# Hydrogen passivation of acceptors: limits and scaling

## The balance

Take a Mg-doped AlGaInP cladding layer as a model system at fixed temperature and composition, in equilibrium with H$_2$ at partial pressure $P$. The premises are:

- Hydrogen in the layer is either free H$^+$ or bound in neutral pairs AH.
- Every unpaired acceptor is ionised, with density $A=[\mathrm{A^-}]$. This is the active density. The total is $N_A=A+[\mathrm{AH}]$.
- Holes, of density $p$, are non-degenerate. Electrons and other charged defects are left out.
- Mass action holds with constant coefficients.

The reaction $\tfrac12\mathrm{H_2}+\mathrm{h^+}\rightleftharpoons\mathrm{H^+}$ gives $[\mathrm{H^+}]=sp$ with $s=s_0\sqrt{P/P_0}$, where $s_0$ is the value at a reference pressure $P_0$. Pairing gives $[\mathrm{AH}]=KA[\mathrm{H^+}]$.

**Predict:** which positive charges balance A$^-$?

Both holes and H$^+$ do, so $A=p+sp$. Hence $p=A/(1+s)$, $[\mathrm{H^+}]=sA/(1+s)$, and

$$N_A=A+\frac{Ks}{1+s}A^2 .$$

## Dimensional analysis

$A$ and $N_A$ are densities, $K$ is a volume and $s$ is a pure number. Dimensions alone allow $A/N_A$ to depend on $y=KN_A$ and $s$.

**Predict:** does the balance need both separately?

Divide it by $N_A$. With $a=A/N_A$,

$$a+xa^2=1,\qquad x=\frac{ys}{1+s}.$$

One group suffices. The positive root is

$$a=f(x)=\frac{2}{1+\sqrt{1+4x}} .$$

## Small and large $x$

**Predict:** how does $A$ grow with $N_A$ at each end?

For $x\ll1$, iterate $a=1-xa^2$:

$$a=1-x+2x^2+O(x^3).$$

For $x\gg1$, write $a=x^{-1/2}\sqrt{1-a}$ and expand in the small $a$:

$$a=x^{-1/2}-\frac{1}{2x}+O(x^{-3/2}).$$

At fixed $s$, $x$ is proportional to both $N_A$ and $K$, so these expansions cover both parameters. In terms of densities,

$$A\simeq N_A-\frac{Ks}{1+s}N_A^2\quad(x\ll1),$$

$$A\simeq\sqrt{\frac{N_A(1+s)}{Ks}}-\frac{1+s}{2Ks}\quad(x\gg1).$$

The active density changes from linear to square-root growth with doping. The leading terms meet at $x=1$, that is, at

$$N_\times=\frac{1+s}{Ks},\qquad K_\times=\frac{1+s}{sN_A}.$$

There $a=(\sqrt5-1)/2$. Half the acceptors are paired at $x=2$.

## Small and large hydrogen pressure

**Predict:** does unlimited pressure passivate every acceptor in this model?

It does not. As $s\to\infty$, $x$ tends to the finite value $y$: H$^+$ replaces holes as the balancing charge, and its density cannot exceed $A$. The limits at fixed $y$ are

$$a=1-ys+(y+2y^2)s^2+O(s^3)\quad(s\to0),$$

$$a=f(y)+\frac{1-f(y)}{s\sqrt{1+4y}}+O(s^{-2})\quad(s\to\infty).$$

The hole density behaves differently: $p=A/(1+s)$ falls as $1/s$ at large $s$.

If $y\gg1$, a middle range $1/y\ll s\ll1$ opens, where

$$a\simeq\frac{1}{\sqrt{ys}}\left(1+\frac s2\right)-\frac{1}{2ys}.$$

Its leading term gives $A\propto P^{-1/4}$, because $s\propto P^{1/2}$.

Two pressures bound this range. Setting $x=1$ gives $s=1/(y-1)$, which requires $y>1$; setting $s=1$ marks equal hole and H$^+$ densities:

$$P_\times=\frac{P_0}{s_0^2(y-1)^2},\qquad P_s=\frac{P_0}{s_0^2}.$$

## Numbers for the model cladding

Take $N_A=$ 10¹⁸ cm$^{-3}$ and $P=P_0=$ 10 kPa, with assumed $K=$ 5 × 10⁻¹⁷ cm$^3$ and assumed $s_0=$ 0.1. All results below belong to this model.

**Predict:** is the layer on the linear or the square-root side?

Here $y=$ 50 and $x=$ 4.55, so it lies on the square-root side. The crossover doping is 2.20 × 10¹⁷ cm$^{-3}$. The densities are:

- active acceptors: $A=$ 3.72 × 10¹⁷ cm$^{-3}$, or 37.2 % of the total
- holes: $p=$ 3.38 × 10¹⁷ cm$^{-3}$
- free H$^+$: 3.38 × 10¹⁶ cm$^{-3}$

Changing the doping alone gives the table below. The last column uses the two-term form for small $x$ in the first row and for large $x$ in the others.

| $N_A$ (cm$^{-3}$) | $x$ | $A$, full root (cm$^{-3}$) | $A$, two terms (cm$^{-3}$) |
|---|---|---|---|
| 10¹⁶ | 0.0455 | 9.58 × 10¹⁵ | 9.55 × 10¹⁵ |
| 10¹⁸ | 4.55 | 3.72 × 10¹⁷ | 3.59 × 10¹⁷ |
| 10¹⁹ | 45.5 | 1.38 × 10¹⁸ | 1.37 × 10¹⁸ |

At the original doping, $P_\times=$ 0.416 kPa and $P_s=$ 1000 kPa. The working pressure lies between them.

**Predict:** by what factor does $A$ change if $P$ is quadrupled?

The $P^{-1/4}$ law gives $1/\sqrt2=$ 0.707. The full root gives 0.784, a weaker drop. At unlimited pressure the active fraction would still be 13.2 %.

Pressure $P$ is varied in the plot, with $N_A=$ 10¹⁸ cm$^{-3}$, $K=$ 5 × 10⁻¹⁷ cm$^3$ and $s_0=$ 0.1 at $P_0=$ 10 kPa held fixed. The active fraction levels off towards $f(y)$ at high pressure, while the hole fraction keeps falling. Between $P_\times$ and $P_s$ the $P^{-1/4}$ line crosses the active-fraction curve, which is less steep.

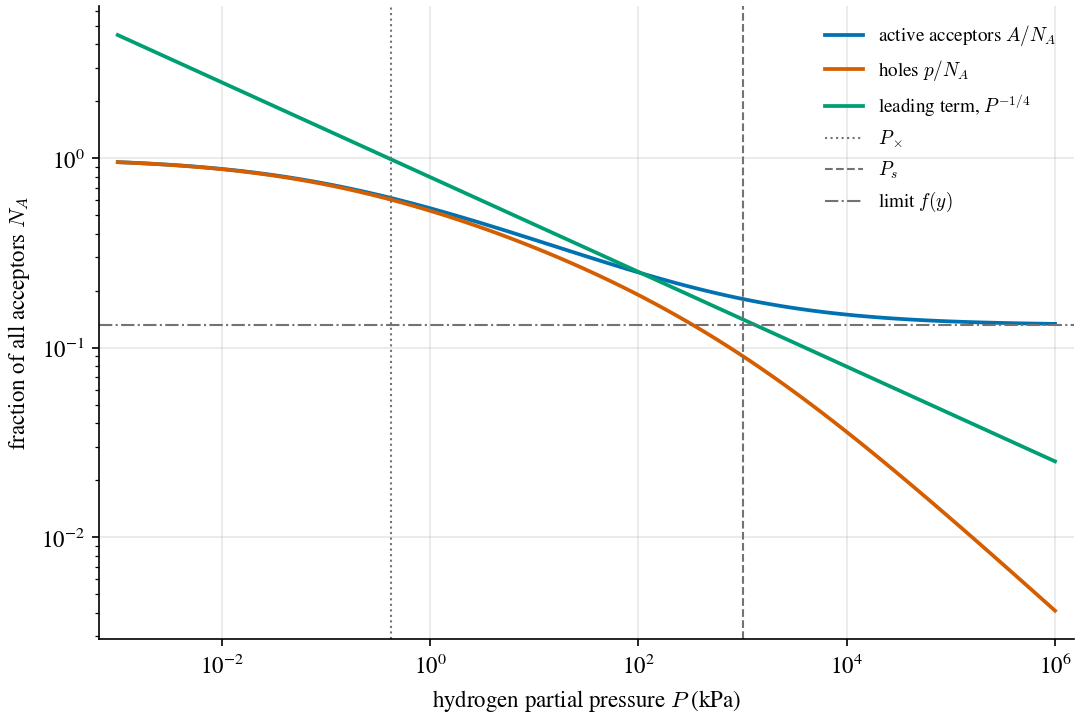

